Put a resistor in series with a trap-free capacitor and the bridge shows a loss $G_m/\omega$ that grows in proportion to frequency. Its slope gives the resistance at once. An MOS capacitor with interface traps has the same resistor in its back contact and substrate, but the traps dissipate too. The curves below come from a model of such a capacitor: n-type, silicon-like, in depletion at band bending $\psi$, with a continuum of trap levels and only majority carriers counted. How much of the trap-free recipe for the series resistance $R_s$ survives?

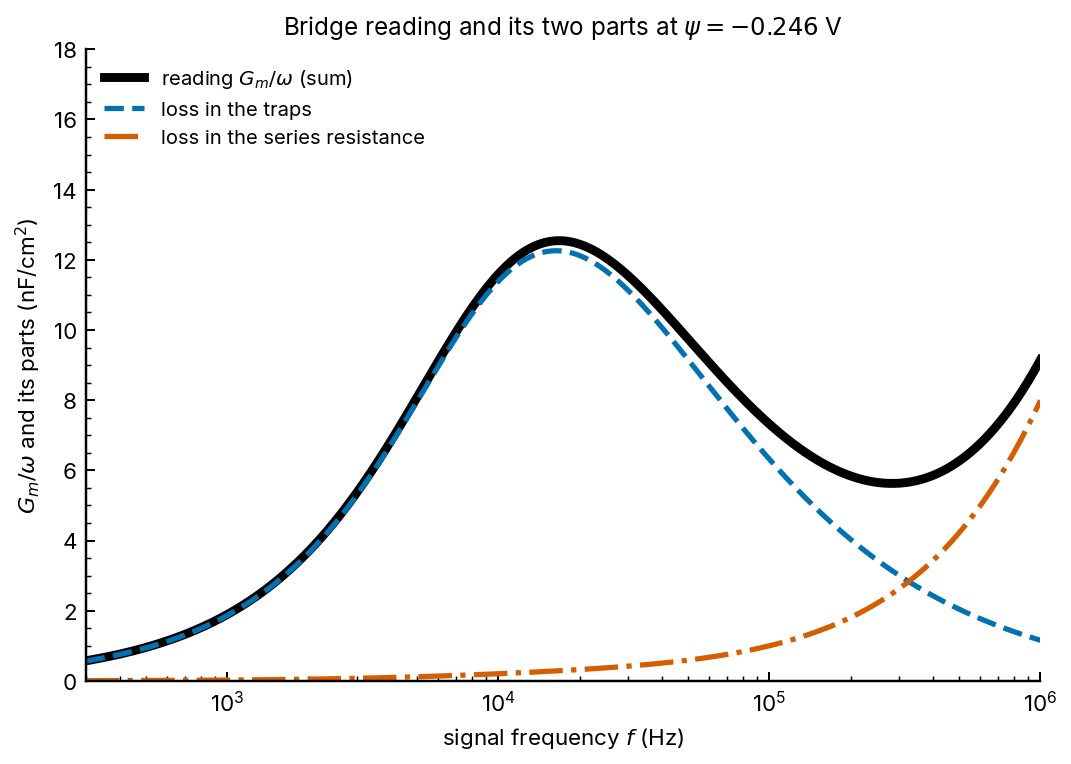

**The trap-free limit.** Without traps, the oxide capacitance (531 nF/cm²) and the depletion capacitance (43.9 nF/cm²) in series give $C = 40.5$ nF/cm². As long as $\omega R_s C \ll 1$,

$$\frac{G_m}{\omega} \approx \omega R_s C^2 .$$

At 1 MHz this amounts to 10.3 nF/cm² for every Ω cm² of resistance, and at lower frequencies to proportionally less.

Apply this rule to the black curve at two places. At the right edge it returns about 0.89 Ω cm²; at the minimum between the two rises, about 1.9 Ω cm². A constant resistor cannot have both values. The drift shows that another loss is present, one that weighs more at the lower frequency. The blue curve shows how much it still contributes at each place.

**Separating the trap loss.** In a measurement only the black curve is available, but its hump carries the information needed. For a continuum of levels with time constant $\tau$, the trap loss follows

$$\frac{\ln(1+x^2)}{2x}, \qquad x = \omega\tau,$$

which peaks at $x = 1.98$ with the value 0.402. Scaling from the position of the black maximum puts 1 MHz at $x \approx 120$, where the function has fallen to 0.040, a tenth of its peak. This treats the hump as pure trap loss and neglects the distortion by the oxide capacitance, which is mild here because the oxide capacitance is much the largest.

So take the height of the black curve at the right edge, subtract a tenth of its maximum, and divide by 10.3. The result is $R_s \approx 0.77$ Ω cm². The subtracted piece can be checked against the end of the blue curve.

One refinement carries over unchanged from the trap-free circuit. Its full loss contains the denominator $1+(\omega R_s C)^2$, which at 1 MHz is about 1.04. Including it raises the estimate to 0.80 Ω cm², the resistance used in the model. Agreement that close is partly luck, given readings by eye and an approximate tail.

The kind of trap matters as well. A single level would give a Debye peak, whose tail at 1 MHz would be only about a thirtieth of the maximum. Subtracting that instead would lead to 0.89 Ω cm² after the same refinement. The slow logarithmic tail of the continuum therefore changes the inferred resistance by about a tenth, even though the trap peak lies almost two decades below the frequency used.

**What the traps do to the resistor's own loss.** Follow the orange curve back from 1 MHz to $10^5$ Hz. The trap-free rule with $R_s = 0.80$ Ω cm² predicts 0.83 nF/cm² there; the curve lies visibly higher. The resistance has not changed. The resistor dissipates according to the current through it, and traps that can still partly follow the signal let more current pass.

Towards low frequency this enhancement grows. Traps that follow completely add 38.5 nF/cm² in parallel with the depletion capacitance, raising the total from 40.5 to 71.3 nF/cm². The resistor's loss then exceeds its trap-free value by

$$\left(\frac{71.3}{40.5}\right)^2 \approx 3.1 .$$

On this scale the threefold excess is hidden, because the orange curve hugs the axis at the left. Still, it changes what "background" means: the series loss is not a fixed straight line in frequency onto which a trap peak is added. The trap response shapes both contributions. The trap-free recipe works best at the high-frequency end, where the traps have nearly stopped responding and the capacitance is close to the one the recipe assumes.

Cost: the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
